# Low-frequency proximity loss in an arbitrary array of through-silicon vias

## Result

A round via of radius $a$ and conductivity $\sigma$ carries a current of amplitude $I$. Its neighbours carry currents $s_jI$, with $s_j=+1$ for a current in phase with that of the via and $s_j=-1$ for one in antiphase. Their axes lie at displacements $\mathbf d_j$ from the axis of the via. With the skin depth

$$\delta=\sqrt{\frac{2}{\omega\mu_0\sigma}}$$

the neighbours raise the resistance of the via above its direct-current value $R_{\rm dc}$ by

$$\boxed{\;\frac{\Delta R}{R_{\rm dc}}=\frac14\left(\frac a\delta\right)^4|\mathbf S|^2,\qquad \mathbf S=\sum_j s_j\,\frac{a\,\mathbf d_j}{|\mathbf d_j|^2}\;}\tag{1}$$

to leading order in $a/\delta$ and in the ratio of $a$ to the spacing, provided that $\mathbf S\neq0$.

Equation (1) is the first term of a multipole series. Write each displacement $\mathbf d_j=(x_j,y_j)$ as the complex number $\zeta_j=x_j+iy_j$. At order $\omega^2$, and for any spacing at which the vias do not touch,

$$\frac{\Delta R}{R_{\rm dc}}=\left(\frac a\delta\right)^4\sum_{n=1}^{\infty}\frac{|a^nC_n|^2}{2n^2(n+1)},\qquad C_n=\sum_j\frac{s_j}{\zeta_j^{\,n}}.\tag{2}$$

At a site about which the arrangement of neighbours and signs is symmetric under inversion, $\mathbf S=0$. The loss (1) vanishes there, and the proximity loss starts with the term $n=2$ or a later one.

## Premises and conventions

1. **Geometry.** All vias are parallel to the $z$ axis, are round with radius $a$, and do not touch, so $|\mathbf d_j|>2a$. Their number is finite. Fields and currents do not depend on $z$, and resistances are taken per unit length.
2. **Materials.** The permeability is $\mu_0$ everywhere and $\sigma$ is uniform in each via. The liner and the silicon between the vias carry no current, and displacement current is left out.
3. **Currents.** Phasors are peak amplitudes with time factor $e^{i\omega t}$. The total current of each via is prescribed at every frequency, and $I$ is real.
4. **Return.** Any net current of the array returns through a circular shell that encloses all vias. The current of the shell is prescribed and uniform around its circumference, so by Ampère's law and symmetry it makes no magnetic field inside.
5. **Low frequency.** The current density is expanded in powers of $\omega$ at fixed geometry, and the resistance is kept to order $\omega^2$.
6. **Resistance.** The resistance of a via is defined by the power $P$ dissipated in that via per unit length, $P=\tfrac12RI^2$. The sum of these powers over all vias is the total power dissipated in the array.

## Proof

### Step 1. The current density in a via

Currents along $z$ give a vector potential along $z$, denoted $A(x,y)$. The electric field is $\mathbf E=-\nabla\varphi-i\omega A\,\hat{\mathbf z}$. Inside the via the current has no transverse component, so the transverse part of $\mathbf E$ is zero and $\varphi$ depends on $z$ alone. Since $E_z$ does not depend on $z$, the quantity $G=-\partial\varphi/\partial z$ is one constant for the whole cross-section. Ohm's law gives

$$J=\sigma\,(G-i\omega A).\tag{3}$$

The constant $G$ is fixed by the prescribed total current, $\int J\,dS=I$, with the integral over the disc $r\le a$.

### Step 2. Expansion in frequency

Write $J=J_0+J_1+J_2+\dots$, where $J_q$ is proportional to $\omega^q$, and let $A_q$ be the potential made by the currents of order $q$. At order zero, (3) gives a uniform density, and the total current fixes it:

$$J_0=\frac{I}{\pi a^2}.\tag{4}$$

The total current is already carried by $J_0$, so $\int J_q\,dS=0$ for every $q\ge1$. Let $\langle A\rangle$ denote the mean over the disc. The part of $G$ at order $q+1$ must cancel the mean of $-i\omega A_q$, hence

$$J_{q+1}=-i\omega\sigma\,\bigl(A_q-\langle A_q\rangle\bigr).\tag{5}$$

All the currents of order zero are real, because they are in phase or in antiphase. Therefore $A_0$ is real and $J_1$ is imaginary. Repeated use of (5) in every via makes $J_2$ real and $J_3$ imaginary.

### Step 3. The power at order $\omega^2$

The dissipated power per unit length is

$$P=\frac1{2\sigma}\int|J|^2\,dS.$$

Its parts follow order by order.

- **Order 0:** $P_0=\dfrac{1}{2\sigma}\,\pi a^2J_0^2=\dfrac{I^2}{2\sigma\pi a^2}$, so $R_{\rm dc}=\dfrac{1}{\sigma\pi a^2}$.
- **Order 1:** the integrand is $2\,{\rm Re}(J_0J_1)$, which is zero because $J_0$ is real and $J_1$ is imaginary.
- **Order 2:** the integrand is $|J_1|^2+2J_0J_2$. Since $J_0$ is uniform and $\int J_2\,dS=0$, the second part integrates to zero.
- **Order 3:** the integrand is $2\,{\rm Re}(J_0J_3+J_1^*J_2)$. Both products are imaginary, so this order vanishes.

The change of the field by eddy currents in the via and in its neighbours enters through $A_1$, hence through $J_2$, and so it does not affect the power at order $\omega^2$. With (5) for $J_1$, division by $P_0$ leaves

$$\frac{R-R_{\rm dc}}{R_{\rm dc}}=\frac{\pi a^2\sigma^2\omega^2}{I^2}\int\bigl(A_0-\langle A_0\rangle\bigr)^2dS+O(\omega^4).\tag{6}$$

The problem is now one of magnetostatics: find the potential $A_0$ of uniform currents and integrate the square of its deviation from the mean.

### Step 4. The static potential

Put the origin on the axis of the via and use polar coordinates $(r,\phi)$. The potential has two parts that vary over the disc.

**Own current.** Ampère's law inside the via gives $B_\phi=\mu_0Ir/(2\pi a^2)$. With $B_\phi=-dA/dr$,

$$A_{\rm own}=-\frac{\mu_0I}{4\pi a^2}\,r^2+\text{const}.\tag{7}$$

**Neighbours.** At order zero each neighbour carries a uniform density in a round section, so outside it the field is that of a line current on its axis. With $\zeta=x+iy=re^{i\phi}$,

$$A_{\rm nb}=-\frac{\mu_0I}{2\pi}\sum_js_j\ln|\zeta-\zeta_j|+\text{const}.\tag{8}$$

The shell adds a constant, because its field is zero inside. Constants drop out of (6).

### Step 5. Multipoles

In the disc $|\zeta|\le a<|\zeta_j|$, so the logarithm has the convergent series

$$\ln|\zeta-\zeta_j|=\ln|\zeta_j|+{\rm Re}\ln\!\left(1-\frac{\zeta}{\zeta_j}\right)=\ln|\zeta_j|-{\rm Re}\sum_{n=1}^\infty\frac1n\left(\frac{\zeta}{\zeta_j}\right)^n.$$

Inserting this in (8) and summing over the neighbours gives

$$A_{\rm nb}=\text{const}+\frac{\mu_0I}{2\pi}\sum_{n=1}^\infty\frac{1}{n}\,{\rm Re}\,(C_n\zeta^n),\tag{9}$$

with $C_n$ as in (2). If $C_n=|C_n|e^{i\gamma_n}$, then

$${\rm Re}\,(C_n\zeta^n)=|C_n|\,r^n\cos(n\phi+\gamma_n).\tag{10}$$

Each of these terms has zero mean over the disc.

### Step 6. The integral separates

The square in (6) contains cross terms and squares.

- A cross term between (7) and a multipole contains $\int_0^{2\pi}\cos(n\phi+\gamma_n)\,d\phi=0$, because (7) does not depend on $\phi$.
- A cross term between two different multipoles $n\ne m$ contains $\int_0^{2\pi}\cos(n\phi+\gamma_n)\cos(m\phi+\gamma_m)\,d\phi=0$.

The loss from the own current and the loss from the neighbours therefore add, and so do the losses of the separate multipoles. The square of (10) integrates to

$$\int\bigl[{\rm Re}\,(C_n\zeta^n)\bigr]^2dS=|C_n|^2\int_0^ar^{2n+1}dr\int_0^{2\pi}\cos^2(n\phi+\gamma_n)\,d\phi=\frac{\pi a^{2n+2}}{2n+2}|C_n|^2.\tag{11}$$

For the own current, $\langle r^2\rangle=a^2/2$ and

$$\int\left(r^2-\frac{a^2}{2}\right)^2dS=2\pi\int_0^a\left(r^2-\frac{a^2}{2}\right)^2r\,dr=\frac{\pi a^6}{12}.\tag{12}$$

### Step 7. Assembly

Put (9) and (11) into (6):

$$\frac{\Delta R}{R_{\rm dc}}=\frac{\pi a^2\sigma^2\omega^2}{I^2}\left(\frac{\mu_0I}{2\pi}\right)^2\sum_{n=1}^\infty\frac{1}{n^2}\,\frac{\pi a^{2n+2}}{2n+2}|C_n|^2
=\frac{(\omega\mu_0\sigma)^2a^4}{4}\sum_{n=1}^\infty\frac{|a^nC_n|^2}{2n^2(n+1)}.$$

The definition of the skin depth gives $(\omega\mu_0\sigma)^2=4/\delta^4$, and (2) follows.

The same substitution with (7) and (12) gives the skin-effect part, which is present without neighbours:

$$\frac{\Delta R_{\rm own}}{R_{\rm dc}}=\frac{\pi a^2\sigma^2\omega^2}{I^2}\left(\frac{\mu_0I}{4\pi a^2}\right)^2\frac{\pi a^6}{12}=\frac{(\omega\mu_0\sigma)^2a^4}{192}=\frac1{48}\left(\frac a\delta\right)^4.\tag{13}$$

### Step 8. The leading multipole as a vector sum

If all displacements are stretched by a common factor $\lambda$, then $C_n$ is divided by $\lambda^n$, and the term $n$ of (2) is divided by $\lambda^{2n}$. For $C_1\ne0$ the term $n=1$ is therefore the leading one when the spacing is large compared with $a$. Its coefficient is $1/(2\cdot1\cdot2)=1/4$.

Because $1/\zeta_j=\zeta_j^*/|\zeta_j|^2$,

$$aC_1=\left(\sum_js_j\frac{a\,\zeta_j}{|\zeta_j|^2}\right)^{\!*}.$$

The complex number in the bracket has the components of $\mathbf S$ as its real and imaginary parts. Hence $|aC_1|=|\mathbf S|$, which proves (1).

The term $n=1$ in (9) is linear in $x$ and $y$, so it describes a uniform transverse field. Its magnitude is the field of the neighbours on the axis of the via,

$$B=\frac{\mu_0I}{2\pi}|C_1|=\frac{\mu_0I}{2\pi a}|\mathbf S|.\tag{14}$$

Thus (1) is the eddy-current loss of the via in the field that its neighbours make at its axis. Fields of neighbours add as vectors before they are squared, so the losses caused by single neighbours do not in general add.

Division of (1) by (13) gives a ratio free of frequency and conductivity:

$$\frac{\Delta R}{\Delta R_{\rm own}}=12\,|\mathbf S|^2.\tag{15}$$

### Step 9. Symmetric sites

**Inversion with equal signs.** Suppose that for each neighbour at $\mathbf d$ there is one at $-\mathbf d$ with the same sign. The two contribute $s\,[\zeta^{-n}+(-\zeta)^{-n}]$ to $C_n$, which is zero for odd $n$. So $\mathbf S=0$, and (2) begins with

$$\frac{1}{24}\left(\frac a\delta\right)^4|a^2C_2|^2$$

if $C_2\neq0$.

**Inversion with opposite signs.** If the partner at $-\mathbf d$ has the opposite sign, the pair contributes $s\,[\zeta^{-n}-(-\zeta)^{-n}]$. This is zero for even $n$ and $2s\,\zeta^{-n}$ for odd $n$. The two contributions to $\mathbf S$ are then equal, and the loss (1) of the pair is four times that of one of its members alone.

**Fourfold symmetry.** If a quarter turn about the site maps the neighbours and their signs onto themselves, replacing every $\zeta_j$ by $i\zeta_j$ leaves $C_n$ unchanged. The replacement also multiplies $C_n$ by $i^{-n}$. Hence $C_n=0$ unless $n$ is a multiple of 4. The central via of a square array with equal currents and an odd number of vias per side is such a site.

## Numerical illustration: edge via of a square power array

Take a model array of $5\times5$ vias with pitch $p=$ 40 µm and via radius $a=$ 5 µm. All vias carry the same current in the same direction, so $s_j=+1$ throughout. The frequency is 10 MHz, and the metal has an assumed conductivity of 5 × 10⁷ Ω⁻¹ m⁻¹. The site is the middle via of one edge.

Let the $x$ axis point from this via into the array. The neighbours lie at $\mathbf d=p\,(k,l)$ with $k=0,\dots,4$ and $l=-2,\dots,2$, without $k=l=0$. The $y$ components of $\mathbf S$ cancel between $l$ and $-l$, and the column $k=0$ has no $x$ component. What remains is

$$|\mathbf S|=\frac ap\,T,\qquad T=\sum_{k=1}^{4}\sum_{l=-2}^{2}\frac{k}{k^2+l^2}.$$

The evaluation runs as follows.

| Quantity | Value |
|---|---|
| lattice sum $T$ | 6.72 |
| $\lvert\mathbf S\rvert$ | 0.839 |
| skin depth $\delta$ | 22.5 µm |
| $a/\delta$ | 0.222 |
| proximity part $\Delta R/R_{\rm dc}$ from (1) | 4.29 × 10⁻⁴ |
| own skin-effect part from (13) | 5.07 × 10⁻⁵ |
| ratio of the two parts from (15) | 8.46 |

The next multipole can be found from the same lattice. By symmetry $C_2$ is real, and

$$p^2C_2=\sum_{(k,l)\neq(0,0)}\frac{k^2-l^2}{(k^2+l^2)^2},$$

with the sum over all 24 neighbours. The term $n=2$ of (2) is then 2.8 × 10⁻⁵ times the term $n=1$.

In this model the neighbours raise the resistance of the edge via by 0.0429 percent of its direct-current value, and this increase exceeds the one from the via's own skin effect.

The proximity part from (1) is compared with the own skin-effect part from (13) in the figure, as functions of the pitch, for the same edge via with the radius held at 5 µm, the frequency at 10 MHz and the conductivity at 5 × 10⁷ Ω⁻¹ m⁻¹. The proximity part falls as the pitch grows, while the skin-effect part stays constant. The two are equal at a pitch of 116 µm, and below it the neighbours cause the larger increase.

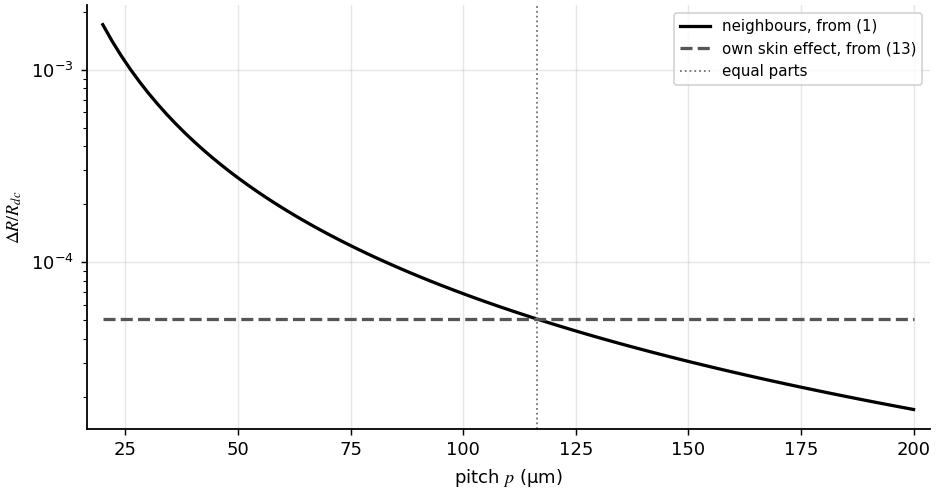

